# Dirac–Coulomb levels in $D$ space dimensions

## Premises

I consider one particle of mass $m>0$ in $D\ge 2$ space dimensions, attracted by a fixed point charge. With $\hbar=c=1$ the Hamiltonian is

$$H=-i\,\boldsymbol\alpha\cdot\nabla+\beta m-\frac{g}{r},\qquad g=Z\alpha_{\rm fs}>0,$$

where $\alpha_{\rm fs}$ is the fine-structure constant. The $D$ matrices $\alpha_i$ and the matrix $\beta$ are Hermitian, anticommute pairwise and square to one. I take the potential to be proportional to $1/r$ for every $D$, as part of the definition of the problem.

By a bound state I mean a square-integrable eigenfunction with $|E|<m$ and a finite expectation value of $1/r$. I abbreviate

$$d=\frac{D-1}{2}$$

and assume $g<d$, except where I examine that bound.

## Separating the angles

I define $X=\boldsymbol\alpha\cdot\mathbf x$, $Q=\boldsymbol\alpha\cdot\nabla$ and $\alpha_r=X/r$. The anticommutation rules give $\alpha_r^2=1$ and $Q^2=\nabla^2$. With $L_{ij}=-i(x_i\partial_j-x_j\partial_i)$ I introduce the Hermitian angular operator

$$A=d+\sum_{i<j}(-i\alpha_i\alpha_j)L_{ij}=d-\sum_{i\ne j}\alpha_i\alpha_j\,x_i\partial_j .$$

It commutes with $r$ and $\partial_r$, and also with $\beta$, because its matrix part is bilinear in the $\alpha_i$. Splitting the double sums in $XQ$ and $QX$ into the terms with $i=j$ and those with $i\neq j$, I get

$$XQ=r\partial_r+d-A,\qquad QX=r\partial_r+d+1+A. \tag{1}$$

Now I insert (1) into $X(QX)=(XQ)X$. Since $X$ is linear in the coordinates, $r\partial_rX=X(r\partial_r+1)$, and what remains is $XA=-AX$. Thus $A$ anticommutes with $\alpha_r$. Multiplying the first identity in (1) from the left by $\alpha_r/r$ gives

$$Q=\alpha_r\left(\partial_r+\frac{d-A}{r}\right). \tag{2}$$

Both $\beta$ and $A$ anticommute with $\alpha_r$, so their product commutes with it. Therefore

$$K=-\beta A$$

commutes with $H$. I call its eigenvalue $\kappa$; the minus sign is my convention.

## The allowed values of $\kappa$

Squaring (2) and moving $\alpha_r$ through $A$ gives

$$\nabla^2=\left(\partial_r+\frac{d+A}{r}\right)\left(\partial_r+\frac{d-A}{r}\right)=\partial_r^2+\frac{2d}{r}\partial_r-\frac{(A-d)(A+d-1)}{r^2}.$$

On spherical harmonics of degree $l=0,1,2,\dots$ the numerator of the last term must equal the known eigenvalue $l(l+D-2)=l(l+2d-1)$. This quadratic equation for $A$ has the roots

$$A=l+d,\qquad A=-(l-1+d).$$

For $l=0$ every $L_{ij}$ gives zero, so $A=d$; the second root requires $l\ge1$. Both families are therefore covered by $|A|=\ell+d$ with $\ell=0,1,2,\dots$

To see that every such value occurs, I choose a constant spinor $\chi$ that is an eigenvector of the two commuting matrices $\beta$ and $-i\alpha_1\alpha_2$, the latter with eigenvalue $s=\pm1$. Then $(\alpha_1+is\alpha_2)\chi=0$, so $Q$ annihilates $(x_1+isx_2)^\ell\chi$. By (1) this function has $A=\ell+d$. Either sign of $\beta$ can be chosen, because $\alpha_1$ maps the two eigenspaces of $\beta$ onto each other. Hence

$$\kappa=\pm\left(\ell+\frac{D-1}{2}\right),\qquad \ell=0,1,2,\dots \tag{3}$$

## Radial equations

Let $\Omega$ be an angular spinor, normalized on the unit sphere, with $\beta\Omega=\Omega$ and $K\Omega=\kappa\Omega$. It has $A=-\kappa$, while its partner $\alpha_r\Omega$ has $\beta=-1$ and $A=+\kappa$. By the two roots above, one of the pair has orbital degree $\ell$ and the other $\ell+1$. So $\ell$ in (3) is the smaller of the two degrees, and it belongs to $\Omega$ when $\kappa<0$.

I write

$$\psi=r^{-d}\left[G(r)\,\Omega-iF(r)\,\alpha_r\Omega\right].$$

The volume element contains $r^{D-1}=r^{2d}$, so the squared norm is $\int_0^\infty(|G|^2+|F|^2)\,dr$. The factor $r^{-d}$ also removes the term $d/r$ from (2). The coefficients of $\alpha_r\Omega$ and $\Omega$ in $H\psi=E\psi$ then give

$$\begin{aligned}\frac{dG}{dr}+\frac{\kappa}{r}G&=\left(m+E+\frac gr\right)F,\\[2pt] \frac{dF}{dr}-\frac{\kappa}{r}F&=\left(m-E-\frac gr\right)G.\end{aligned} \tag{4}$$

The dimension has dropped out of the form of these equations. It enters through the values (3) of $\kappa$.

## Behaviour at the origin

The origin is a regular singular point of (4). Keeping the $1/r$ terms, I find

$$r\frac{d}{dr}\begin{pmatrix}G\\F\end{pmatrix}=\begin{pmatrix}-\kappa&g\\-g&\kappa\end{pmatrix}\begin{pmatrix}G\\F\end{pmatrix}.$$

The matrix squares to $\kappa^2-g^2$ times the identity, so the solutions start as $r^{\pm\gamma}$ with

$$\gamma=\sqrt{\kappa^2-g^2}. \tag{5}$$

For $g<d$ this is real and positive in every channel. A finite expectation value of $1/r$ means that $\int(|G|^2+|F|^2)\,dr/r$ converges, which excludes $r^{-\gamma}$.

Square integrability alone would admit $r^{-\gamma}$ whenever $\gamma<1/2$. For $D=2$ and $|\kappa|=1/2$ that inequality holds at any coupling $0<g<1/2$, so there the condition on $1/r$ is an independent premise.

## Solving the radial equations

I set

$$\lambda=\sqrt{m^2-E^2},\qquad \rho=2\lambda r,\qquad \nu=\frac{gE}{\lambda},\qquad \mu=\frac{gm}{\lambda},$$

so that $\mu^2-\nu^2=g^2$, and substitute

$$G=\sqrt{m+E}\;\rho^\gamma e^{-\rho/2}(u+w),\qquad F=-\sqrt{m-E}\;\rho^\gamma e^{-\rho/2}(u-w).$$

With primes for $d/d\rho$, and with $g\sqrt{(m\mp E)/(m\pm E)}=\mu\mp\nu$, equations (4) become

$$\rho(u+w)'+\left(\gamma+\kappa-\tfrac{\rho}{2}\right)(u+w)=-\left(\tfrac{\rho}{2}+\mu-\nu\right)(u-w),$$

$$\rho(u-w)'+\left(\gamma-\kappa-\tfrac{\rho}{2}\right)(u-w)=-\left(\tfrac{\rho}{2}-\mu-\nu\right)(u+w).$$

Half their sum and half their difference are

$$\rho u'+(\gamma-\nu)u=(\mu-\kappa)w,\qquad \rho w'+(\gamma+\nu-\rho)w=-(\mu+\kappa)u.$$

I expand $u=\sum_{k\ge0}u_k\rho^k$ and $w=\sum_{k\ge0}w_k\rho^k$. With $w_{-1}=0$, the power $\rho^k$ gives

$$\begin{aligned}(k+\gamma-\nu)u_k-(\mu-\kappa)w_k&=0,\\ (\mu+\kappa)u_k+(k+\gamma+\nu)w_k&=w_{k-1}.\end{aligned} \tag{6}$$

The determinant of this system is $(k+\gamma)^2-\nu^2+\mu^2-\kappa^2=k(k+2\gamma)$. It vanishes at $k=0$, so a nonzero pair $(u_0,w_0)$ exists. For $k\ge1$ I solve by Cramer's rule, using the first line of (6) at order $k-1$ to eliminate $w_{k-1}$ from $u_k$. With $a=\gamma-\nu$,

$$u_k=\frac{k-1+a}{k(k+2\gamma)}\,u_{k-1},\qquad w_k=\frac{k+a}{k(k+2\gamma)}\,w_{k-1}.$$

These are the recursions of Kummer's function $M(a,b,\rho)=\sum_k (a)_k\rho^k/[(b)_k\,k!]$, where $(a)_k$ is the rising factorial. Hence

$$u=u_0\,M(a,2\gamma+1,\rho),\qquad w=w_0\,M(a+1,2\gamma+1,\rho).$$

## Quantization

If $a$ is zero or a negative integer, $M(a,b,\rho)$ is a polynomial. Otherwise it grows as $e^\rho\rho^{a-b}\,\Gamma(b)/\Gamma(a)$ for large $\rho$, which overwhelms the factor $e^{-\rho/2}$. Since $G$ and $F$ contain independent combinations of $u$ and $w$, each of these two must be a polynomial or vanish. They cannot both vanish, so

$$a=-n_r,\qquad n_r=0,1,2,\dots$$

For $n_r\ge1$ both series terminate, and both signs of $\kappa$ give a state. For $n_r=0$ the series $M(1,2\gamma+1,\rho)$ does not terminate, so I need $w_0=0$. The second line of (6) then demands $\mu=-\kappa$. Here $\nu=\gamma$ gives $\mu=\sqrt{\gamma^2+g^2}=|\kappa|$, so the demand is met for $\kappa<0$ and fails for $\kappa>0$.

The condition $a=-n_r$ reads

$$\frac{gE}{\sqrt{m^2-E^2}}=n_r+\gamma.$$

Its right side is positive, so $E>0$. Squaring and solving for $E$, I obtain the Sommerfeld formula with the values (3) of $\kappa$:

$$\boxed{E=m\left[1+\frac{g^2}{\left(n_r+\sqrt{\kappa^2-g^2}\right)^2}\right]^{-1/2},\qquad |\kappa|=\ell+\frac{D-1}{2}} \tag{7}$$

with $n_r\ge0$ for $\kappa<0$ and $n_r\ge1$ for $\kappa>0$. For $n_r\ge1$ the states with $\kappa$ and $-\kappa$ are degenerate.

## Consequences

**Ground level.** The energy (7) increases with $n_r+\gamma$, so the lowest level has $n_r=0$ and $\kappa=-d$. Using $\gamma^2+g^2=d^2$, I find

$$E_0=\frac{m\gamma}{d}=m\sqrt{1-\left(\frac{2Z\alpha_{\rm fs}}{D-1}\right)^2}. \tag{8}$$

**Critical coupling.** As $g$ rises to $d$, both $\gamma$ and $E_0$ fall to zero. At $g=d$ the solutions with $|\kappa|=d$ are constant or logarithmic at the origin. For $g>d$ the exponent (5) is imaginary and they oscillate in $\ln r$ with undiminished amplitude. In both cases $\int(|G|^2+|F|^2)\,dr/r$ diverges, and these channels contain no bound state in the sense of my premises. The critical coupling is therefore

$$g_c=\frac{D-1}{2}.$$

**Non-relativistic limit.** I define the principal quantum number $n=n_r+\ell+1=1,2,\dots$ and

$$N=n_r+|\kappa|=n+\frac{D-3}{2}.$$

For small $g$, equation (5) gives $n_r+\gamma=N-g^2/(2|\kappa|)+O(g^4)$. The fraction in (7) is then $g^2/N^2+g^4/(|\kappa|N^3)+O(g^6)$, and expanding the inverse square root yields

$$\frac{E}{m}=1-\frac{g^2}{2N^2}-\frac{g^4}{2N^4}\left(\frac{N}{|\kappa|}-\frac34\right)+O(g^6). \tag{9}$$

The $g^2$ term is the Bohr formula with $n$ replaced by $n+(D-3)/2$. The $g^4$ term splits the levels of equal $n$ according to $|\kappa|$.

## Illustration: a donor in a massive Dirac model of monolayer MoS₂

I model the monolayer by a single two-dimensional Dirac cone with gap $\Delta$ and velocity $v$. The donor is a point charge $+e$ in the plane. Its potential is unscreened in the sense that it keeps the $1/r$ form at all distances, with a constant relative permittivity $\varepsilon$ of the surroundings. In SI units, with Pauli matrices $\sigma_i$,

$$H=v(\sigma_xp_x+\sigma_yp_y)+\frac{\Delta}{2}\sigma_z-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}.$$

This is the problem above with $D=2$, with $v$ in place of $c$, with rest energy $\Delta/2$, and with

$$g=\frac{e^2}{4\pi\varepsilon_0\varepsilon\hbar v}.$$

Here $K=-(L_{12}+\sigma_z/2)$, so $\kappa$ is minus the half-integer angular momentum in units of $\hbar$, and $N=n-1/2$.

I assume the round parameters $\Delta$ = 1.8 eV, $v$ = 5 × 10⁵ m/s and $\varepsilon$ = 12. The numbers that follow belong to this model and are no data on the material. The coupling is $g$ = 0.365, below $g_c=1/2$. At the assumed velocity, the premise $g<1/2$ requires $\varepsilon$ to exceed 8.75.

I measure the binding energy from the conduction-band edge, $B=\Delta/2-E$, with $E$ from (7). For comparison I list the Bohr term of (9), $B_{\rm NR}=\Delta g^2/(4N^2)$.

| $n$ | $n_r$ | $\kappa$ | $B$ (meV) | $B_{\rm NR}$ (meV) |
|---|---|---|---|---|
| 1 | 0 | $-1/2$ | 284 | 239 |
| 2 | 1 | $\pm1/2$ | 31.5 | 26.6 |
| 2 | 0 | $-3/2$ | 27.0 | 26.6 |

The $n=2$ shell is split by 4.49 meV, with the $|\kappa|=1/2$ pair lying deeper. The $g^4$ term of (9) alone gives $8\Delta g^4/81$ = 3.14 meV for this splitting. For the ground level, (8) gives

$$\frac{B}{B_{\rm NR}}=\frac{1-\sqrt{1-4g^2}}{2g^2}=\frac{2}{1+\sqrt{1-4g^2}},$$

so the model donor is bound more strongly than its non-relativistic counterpart by a factor of 1.19.

The levels with $|\kappa|=1/2$ pull away from their Bohr terms as the coupling approaches $g_c=1/2$, while the $\kappa=-3/2$ level stays close to its Bohr term, so the splitting of the $n=2$ shell widens. The figure shows $B$ from (7) and $B_{\rm NR}$ against $g$ for $D=2$ and $\Delta$ = 1.8 eV, with the model donor marked at $g$ = 0.365. As $g\to g_c$, the binding energy of the ground level tends to $\Delta/2$, twice its Bohr value.

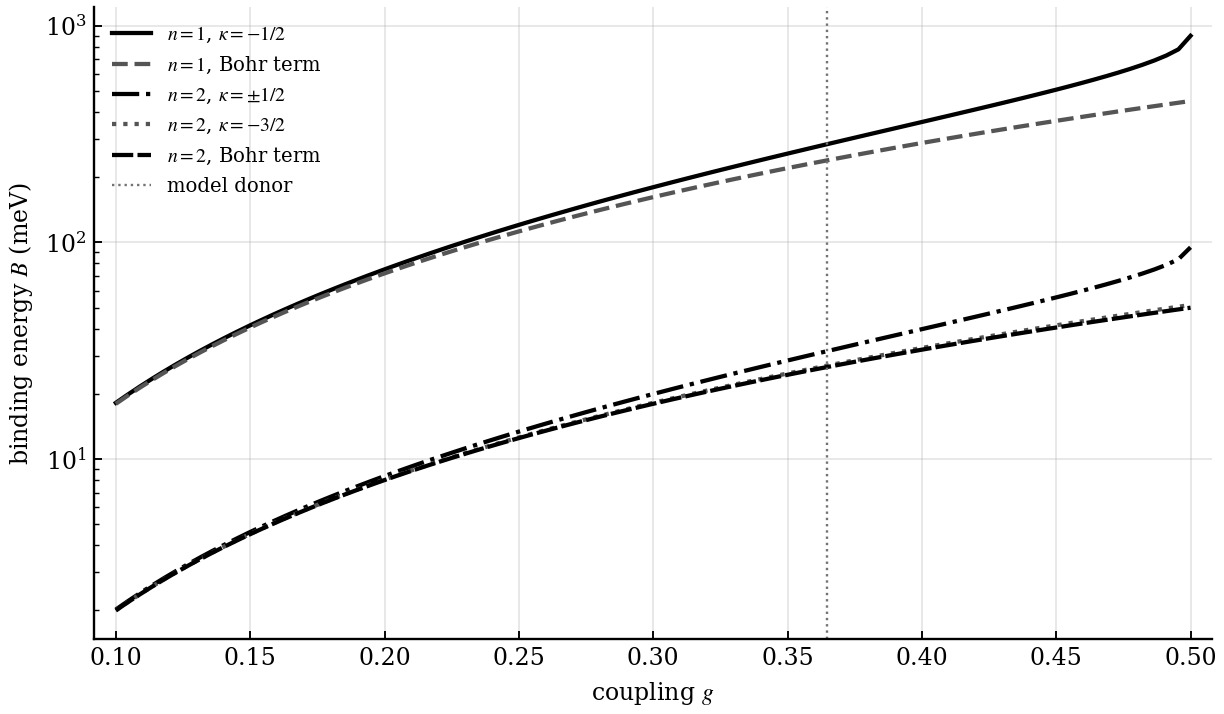

